# Metallic-tube density at which a carbon bundle matches a metal via

**Conventions.** $e>0$ is the elementary charge, $h=2\pi\hbar$. Currents are magnitudes. Resistances are two-terminal: they are taken between two wide reservoirs and include the tube–reservoir interfaces. $L$ is the conductor length, which for a via is its height. $n$ counts metallic tubes per unit cross-section.

**Target.** A bundle has the resistance of a metal of resistivity $\rho$, equal length and equal cross-section when

$$n_{\min}=\frac{h}{4e^2\rho}\left(\frac1L+\frac1\lambda\right),$$

where $\lambda$ is the backscattering mean free path defined in Problem 3.

## Problem 1. Conductance of a set of modes

A one-dimensional conductor joins two reservoirs with chemical potentials $\mu_1-\mu_2=eV$ at a common temperature $T$. It has $M$ forward modes, each spin-degenerate, with mean transmission $\mathcal T$. Reservoirs absorb every arriving electron. Find the conductance for $M\mathcal T$ independent of energy.

**Solution.** Per unit length, one mode has $2\,dk/2\pi$ states in $dk$, the 2 being spin. They move at $v=\hbar^{-1}dE/dk$. The current that reservoir 1 injects into one mode is

$$I_1=2e\int\frac{dk}{2\pi}\,v\,f_1=\frac{2e}{h}\int f_1\,dE .$$

The velocity has cancelled against the density of states. Reservoir 2 injects the same expression with $f_2$. The net transmitted current is

$$I=\frac{2e}{h}\int M\mathcal T\,(f_1-f_2)\,dE .$$

For constant $M\mathcal T$ the remaining integral follows from

$$\frac{\partial}{\partial\mu_1}\int(f_1-f_2)\,dE=\int\left(-\frac{\partial f_1}{\partial E}\right)dE=1 .$$

It vanishes at $\mu_1=\mu_2$, so it equals $\mu_1-\mu_2=eV$ at any temperature. Hence

$$G=\frac{I}{V}=\frac{2e^2}{h}\,M\mathcal T .$$

## Problem 2. Modes of one metallic tube

Model a single-walled metallic tube of diameter $d$ as a rolled graphene sheet with linear bands of velocity $v_F$ in two valleys. Curvature gaps and coupling between tubes are set to zero. The Fermi level lies at the band crossing, $E=0$. Find $M$ and the resistance at $\mathcal T=1$.

**Solution.** Periodicity around the circumference $\pi d$ fixes the transverse wavenumber of a metallic tube, measured from the valley centre:

$$q_m=\frac{2m}{d},\qquad E=\pm\hbar v_F\sqrt{k^2+q_m^2},\qquad m=0,\pm1,\dots$$

For $m=0$ the bands are $E=\pm\hbar v_Fk$. Each valley then has one forward mode at every energy. Bands with $m=\pm1$ start at

$$|E|=\Delta=\frac{2\hbar v_F}{d}.$$

*Thermal check.* For small $V$, $f_1-f_2=eV(-\partial f/\partial E)$, so the thermal mean of $M(E)$ sets $G$ at $\mathcal T=1$. Above $\Delta$ the bands $m=\pm1$ add four forward modes (two values of $m$, two valleys), with thermal weight $f(\Delta)$. The range below $-\Delta$ adds the same. Their total contribution is

$$\delta M=8f(\Delta)=\frac{8}{e^{\Delta/k_BT}+1}.$$

Take 300 K, an assumed $v_F$ of 10⁶ m/s and an assumed $d$ of 1 nm. Then $\Delta$ is 1.32 eV, or 50.9 $k_BT$, and $\delta M$ is 6.1 × 10⁻²². The model therefore keeps $m=0$ alone:

$$M=2,\qquad G=\frac{4e^2}{h},\qquad R_Q=\frac{h}{4e^2}.$$

$R_Q$ is 6453 Ω. It does not depend on length, diameter or $v_F$.

## Problem 3. Backscattering along the tube

An electron in the tube reverses direction with probability $dx/\lambda$ in each path element $dx$. This defines $\lambda$, taken equal for both modes and independent of energy. Successive events are incoherent, so fluxes add rather than amplitudes. Find the tube resistance.

**Solution.** Let $F_+(x)$ and $F_-(x)$ be the forward and backward electron fluxes, summed over modes. Each loses electrons to the other:

$$\frac{dF_+}{dx}=-\frac{F_+-F_-}{\lambda},\qquad
\frac{dF_-}{dx}=-\frac{F_+-F_-}{\lambda}.$$

The second line has this sign because $F_-$ travels towards smaller $x$. Subtraction shows that the net flux $J=F_+-F_-$ is constant. Thus

$$F_+(x)=F_+(0)-\frac{Jx}{\lambda}.$$

To find the transmission, inject from the left alone: $F_-(L)=0$, so $F_+(L)=J$. Then

$$F_+(0)=J\left(1+\frac L\lambda\right),\qquad
\mathcal T=\frac{F_+(L)}{F_+(0)}=\frac{\lambda}{L+\lambda}.$$

With $M=2$ in Problem 1,

$$R_{\rm tube}=\frac{R_Q}{\mathcal T}=R_Q\left(1+\frac L\lambda\right).$$

The first term survives at $L\to0$. The second is ohmic, with resistance $R_Q/\lambda$ per unit length.

## Problem 4. Matching density

A bundle of cross-section $A$ contains $N=nA$ identical metallic tubes, all contacted at both ends. Other tubes carry no current. The competing metal has resistance $\rho L/A$, without a liner or interface resistance. Find the smallest $n$ for which the bundle resistance does not exceed that of the metal.

**Solution.** The tubes are in parallel:

$$R_{\rm bundle}=\frac{R_Q}{nA}\left(1+\frac L\lambda\right).$$

The requirement is

$$\frac{R_Q}{nA}\left(1+\frac L\lambda\right)\le\frac{\rho L}{A}.$$

$A$ cancels. Multiplication by $n/(\rho L)$ gives

$$n\ge n_{\min}=\frac{R_Q}{\rho}\left(\frac1L+\frac1\lambda\right)
=\frac{h}{4e^2\rho}\left(\frac1L+\frac1\lambda\right).$$

Two consequences:

- $n_{\min}$ falls as $L$ grows, towards $R_Q/(\rho\lambda)$. Short conductors need denser bundles.
- At fixed $L$, a longer $\lambda$ cannot bring $n_{\min}$ below the ballistic floor $R_Q/(\rho L)$.

## Problem 5. Packing ceiling and break-even height

Tubes of diameter $d$ stand parallel with a least wall-to-wall gap $g$. A fraction $f$ of them is metallic. Find the largest available $n$ and the heights at which it suffices. Edge effects of the finite cross-section are left out.

**Solution.** Tube centres are at least $p=d+g$ apart. By Thue's theorem on equal discs in the plane, the hexagonal array is densest. Its cell, spanned by $(p,0)$ and $(p/2,\sqrt3p/2)$, has area $\sqrt3p^2/2$ and holds one tube:

$$n_{\rm pack}=\frac{2}{\sqrt3\,(d+g)^2},\qquad n=f\,n_{\rm pack}.$$

Matching needs $f n_{\rm pack}\ge n_{\min}$, so the least metallic fraction is

$$f_{\min}=\frac{n_{\min}}{n_{\rm pack}}.$$

A value above 1 would rule out a match. For given $f$, solve the same inequality for $L$:

$$\frac1L\le\frac{\rho f n_{\rm pack}}{R_Q}-\frac1\lambda .$$

If the right side is positive, the bundle matches for $L\ge L^*$ with

$$L^*=\left(\frac{\rho f n_{\rm pack}}{R_Q}-\frac1\lambda\right)^{-1}.$$

If it is zero or negative, no finite height suffices.

## Problem 6. A 100 nm tall via against tungsten

A via is 100 nm tall with a square opening of side 20 nm. The metal option is a model tungsten plug: homogeneous, filling the opening, with an assumed resistivity of 200 Ω nm. The tubes have the diameter of Problem 2, an assumed $\lambda$ of 1000 nm and an assumed gap $g$ of 0.3 nm.

(a) Find $n_{\min}$ and the whole number of metallic tubes needed.
(b) Find the least metallic fraction.
(c) Assume that one tube in every 3 is metallic. Does the densest bundle match the plug?

**Solution (a).** The two terms of $n_{\min}$ are:

| Term | Density (nm⁻²) |
|---|---|
| Ballistic, $R_Q/(\rho L)$ | 0.323 |
| Scattering, $R_Q/(\rho\lambda)$ | 0.0323 |
| Sum, $n_{\min}$ | 0.355 |

The ballistic term supplies a fraction 0.909 of the total. Multiplying $n_{\min}$ by the area of the opening and rounding up gives 142 metallic tubes.

*Check.* The plug has 50.00 Ω. The bundle with this number of tubes has 49.99 Ω, which is lower. With one tube fewer it has 50.34 Ω, which is higher.

**Solution (b).** The packing ceiling is 0.683 nm⁻². Hence $f_{\min}$ is 0.519. It is below 1, so a match is possible within the packing model if the tubes are sufficiently enriched in metallic ones.

**Solution (c).** The available metallic density is 0.228 nm⁻², below $n_{\min}$. The densest bundle does not match: its resistance is

$$\frac{R_{\rm bundle}}{R_{\rm metal}}=\frac{n_{\min}}{f n_{\rm pack}}$$

times that of the plug, a factor of 1.56.

Removing all scattering would not rescue it. The available density is also below the ballistic floor in the table. At this height the missing quantity is the number of conducting tubes, not their mean free path.

With the same tubes and the same $\rho$, break-even comes at a height $L^*$ of 165 nm. The 100 nm via lies below it.

The matching density $n_{\min}$ and its ballistic term are plotted against the height $L$, for $\rho$ of 200 Ω nm and $\lambda$ of 1000 nm. The horizontal lines give the packing ceiling and the available metallic density for $d$ of 1 nm, $g$ of 0.3 nm and one metallic tube in every 3. At the height of the via, $n_{\min}$ lies between these two lines, and it comes down to the available density only at $L^*$.

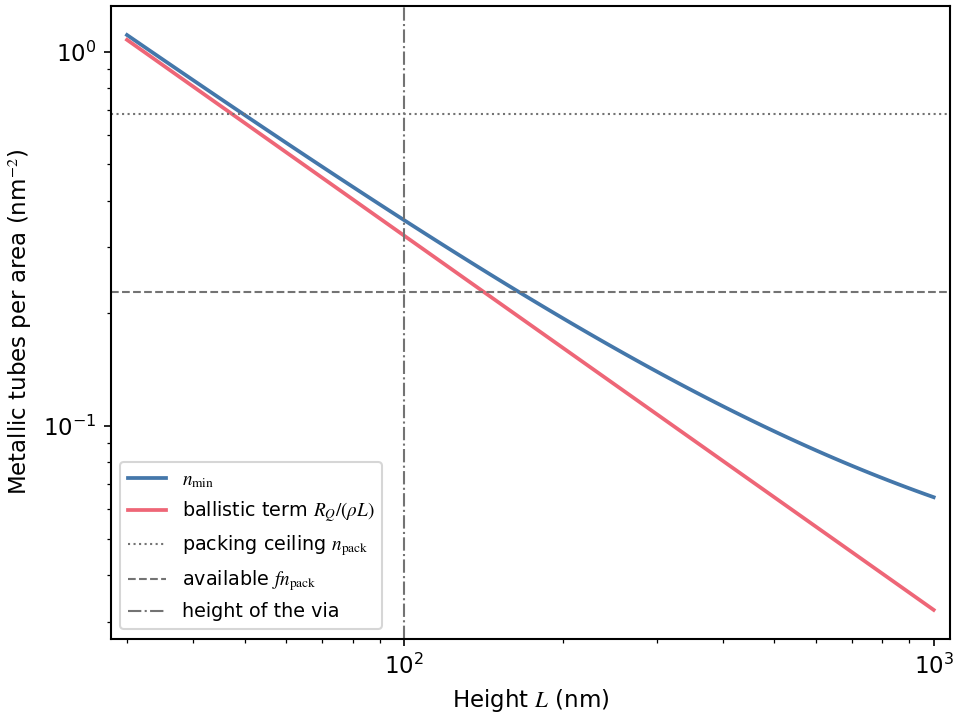

**Result.** For the assumed resistivity and mean free path, the via needs at least 0.355 metallic tubes per nm² to equal the model tungsten plug.